## Moments of a discrete dopant under cloud-in-cell assignment

### Premises and conventions

A uniform Cartesian grid has spacing $h$ along each axis, with nodes at $x_i=ih$ for integer $i$, and likewise for $y$ and $z$. A dopant is a point charge $q\neq 0$. Its $x$ coordinate is

$$X=(j+f)h,\qquad 0\le f<1,$$

where $j$ is the index of the node at or below the dopant and $f$ is the fraction of the cell. All nodes that receive charge lie inside the grid.

An assignment gives node $i$ the charge $Q_i=q\,w_i$. For the moments, $Q_i$ is taken as concentrated at its node. Three quantities describe the assigned charge along one axis:

- the total charge $\sum_i Q_i$;
- the dipole moment $\sum_i Q_i x_i$ about the origin;
- the spatial variance $\sigma^2=\sum_i w_i(x_i-\bar x)^2$, with $\bar x=\sum_i w_i x_i$ and $\sum_i w_i=1$.

The original point charge has total charge $q$, dipole moment $qX$ and variance zero. Any variance after assignment is therefore spurious.

### The weights follow from two conservation laws

Let the two nodes that bound the cell, $x_j$ and $x_{j+1}=x_j+h$, share the charge. Conservation of charge and of dipole moment requires

$$w_j+w_{j+1}=1,\qquad w_jx_j+w_{j+1}(x_j+h)=x_j+fh .$$

Inserting the first equation into the second leaves $w_{j+1}h=fh$, so

$$w_j=1-f,\qquad w_{j+1}=f. \tag{1}$$

These are the linear, or cloud-in-cell, weights. The two equations have no other solution. Both weights are non-negative, and both are values of the hat function $w_i=\max(0,\,1-|x_i-X|/h)$, which vanishes at all other nodes.

The dipole moment is conserved about every origin. Moving the origin by $a$ changes the dipole moment of the point charge by $-qa$ and that of the assigned charge by $-a\sum_iQ_i=-qa$.

### The spurious variance

Since $\bar x=X$, the two nodes lie at distances $-fh$ and $(1-f)h$ from the mean. Hence

$$\begin{aligned}
\sigma^2&=(1-f)(fh)^2+f\,[(1-f)h]^2\\
&=h^2f(1-f)\,[f+(1-f)]\\
&=h^2f(1-f). 
\end{aligned}\tag{2}$$

Completing the square gives

$$\sigma^2=h^2\left[\tfrac14-\left(f-\tfrac12\right)^2\right]\le\frac{h^2}{4},$$

with equality at the cell centre, $f=\tfrac12$. The variance vanishes at $f=0$, where the dopant sits on a node.

If each nodal charge is instead spread uniformly over a box of width $h$ centred on its node, the mean is unchanged by symmetry. The variance then grows by $h^{-1}\int_{-h/2}^{h/2}s^2\,ds=h^2/12$, because the cross term between the node position and the offset $s$ integrates to zero.

### No non-negative assignment does better

Let $p_i\ge0$ be any weights on finitely many nodes, with $\sum_ip_i=1$ and $\sum_ip_ix_i=X$, and let $\sigma_p^2$ be their variance. For integer $i$,

$$(x_i-x_j)(x_i-x_{j+1})=h^2(i-j)(i-j-1)\ge0,$$

because the product of two consecutive integers is never negative. Write $x_i-x_j=(x_i-X)+fh$ and $x_i-x_{j+1}=(x_i-X)-(1-f)h$. In the weighted sum the terms linear in $x_i-X$ vanish, which leaves

$$0\le\sum_ip_i(x_i-x_j)(x_i-x_{j+1})=\sigma_p^2-h^2f(1-f).$$

So (2) is the smallest variance compatible with non-negative weights and the two conservation laws. Equality requires all the weight to lie on nodes $j$ and $j+1$, and the weights are then those of (1).

### Three dimensions

Let $f_x,f_y,f_z$ be the cell fractions along the axes. The charge at each of the eight corners of the cell is $q$ times the product of three one-dimensional weights. Sums over the corners factorise:

- The total charge is $q\cdot1\cdot1\cdot1=q$.
- For the $x$ component of the dipole moment, the $y$ and $z$ sums each give 1 and the $x$ sum gives $X$. The result is $qX$, and the other components follow in the same way.
- For the second central moments, a mixed term such as $xy$ is the product of two first central moments, each of which is zero. A diagonal term is (2) for its own axis.

With $a,b\in\{x,y,z\}$, the second central moments are therefore

$$C_{ab}=\delta_{ab}\,h^2f_a(1-f_a). \tag{3}$$

### Nearest-node assignment

Now let the whole charge go to the nearest node along each axis, with a tie going to the upper node. Charge is conserved and the variance is zero, but the charge is displaced by

$$\delta=\begin{cases}-fh,& f<\tfrac12\\ (1-f)h,& f\ge\tfrac12\end{cases}
\qquad |\delta|=h\min(f,1-f)\le\frac h2. \tag{4}$$

The dipole moment is wrong by $q\delta$. In three dimensions the displacement is at most $\sqrt3\,h/2$.

With $m=\min(f,1-f)$ we have $m\le 1-m$, and thus $\delta^2=h^2m^2\le h^2m(1-m)=\sigma^2$. The mean square distance of the charge from the true position is therefore no smaller for linear assignment. Its gain lies in the first moment, where the error is zero.

For an ensemble of random dopants, take $f$ as uniformly distributed on $[0,1)$. Then

$$\langle\sigma^2\rangle=h^2\int_0^1f(1-f)\,df=\frac{h^2}{6},\qquad
\langle\delta\rangle=0,$$

$$\langle\delta^2\rangle=h^2\left[\int_0^{1/2}f^2df+\int_{1/2}^1(1-f)^2df\right]=\frac{h^2}{12}.$$

For $N$ dopants of equal charge $q$ with independent fractions, the variances of the displacements add. Nearest-node assignment then gives each component of the total dipole moment a random error of standard deviation $|q|h\sqrt{N/12}$. Linear assignment gives none.

### Effect on the energy in a smooth potential

Let $\varphi(x)$ be the electrostatic potential due to all other charges, held fixed and twice continuously differentiable on the cell. Taylor's theorem about $X$ gives

$$\varphi(x_j)=\varphi(X)-fh\,\varphi'(X)+\tfrac12f^2h^2\varphi''(\xi_1),$$

$$\varphi(x_{j+1})=\varphi(X)+(1-f)h\,\varphi'(X)+\tfrac12(1-f)^2h^2\varphi''(\xi_2),$$

with $\xi_1,\xi_2$ in the cell. Weighting by (1) cancels the terms in $\varphi'$. Since the weights are non-negative, the energy error $\Delta U=q\left[\sum_iw_i\varphi(x_i)-\varphi(X)\right]$ obeys

$$|\Delta U|\le\tfrac12|q|\,\sigma^2\max|\varphi''|\le\tfrac18|q|\,h^2\max|\varphi''| .$$

For constant $\varphi''$ the two assignments give

$$\Delta U_{\text{lin}}=\tfrac12q\,\varphi''\sigma^2,\qquad
\Delta U_{\text{near}}=q\left[\varphi'(X)\,\delta+\tfrac12\varphi''\delta^2\right]. \tag{5}$$

The local field enters the nearest-node error but not the linear one.

### Illustration: an arsenic donor in a nanowire source extension

A singly ionised arsenic donor, $q=+e$, lies in the source extension of a model nanowire whose axis is $x$. The grid spacing is $h=$ 0.5 nm, and the donor is at $(X,Y,Z)=$ (3.35, 2.2, 1.05) nm from the grid origin. Equations (2) and (4) give the following values.

| Axis | Fraction $f$ | Variance $\sigma^2$ (nm²) | Width $\sigma$ (nm) | Nearest-node displacement $\delta$ (nm) |
|---|---|---|---|---|
| $x$ | 0.7 | 0.0525 | 0.229 | 0.15 |
| $y$ | 0.4 | 0.0600 | 0.245 | -0.20 |
| $z$ | 0.1 | 0.0225 | 0.150 | -0.05 |

The bound $h^2/4$ on each variance is 0.0625 nm². Linear assignment puts 0.378 $e$ on the corner nearest to the donor and shares the rest among the other seven. The centre of charge stays at the donor, with a root-mean-square radius of 0.367 nm. Nearest-node assignment moves the full charge by 0.255 nm.

For the energy, assume a potential that varies along $x$ alone, with slope $\varphi'(X)=$ 0.02 V/nm and constant curvature $\varphi''=$ 0.005 V/nm². Equation (5) then gives

- linear assignment: $\Delta U_{\text{lin}}=$ 0.131 meV;
- nearest-node assignment: $\Delta U_{\text{near}}=$ 3.06 meV.

In this model the linear assignment has the larger charge spread but the smaller energy error, because its dipole moment is correct.

The energy error of linear assignment falls more steeply than that of nearest-node assignment as the grid is refined, so the ratio between them grows. The curves show both errors from equation (5) against the grid spacing $h$, with the cell fraction held at $f=$ 0.7, the slope at $\varphi'(X)=$ 0.02 V/nm and the curvature at $\varphi''=$ 0.005 V/nm².

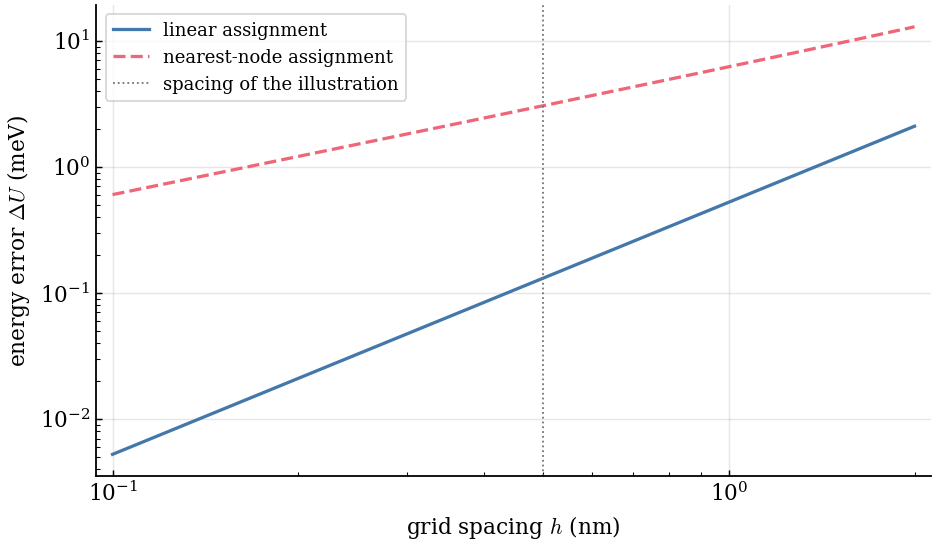

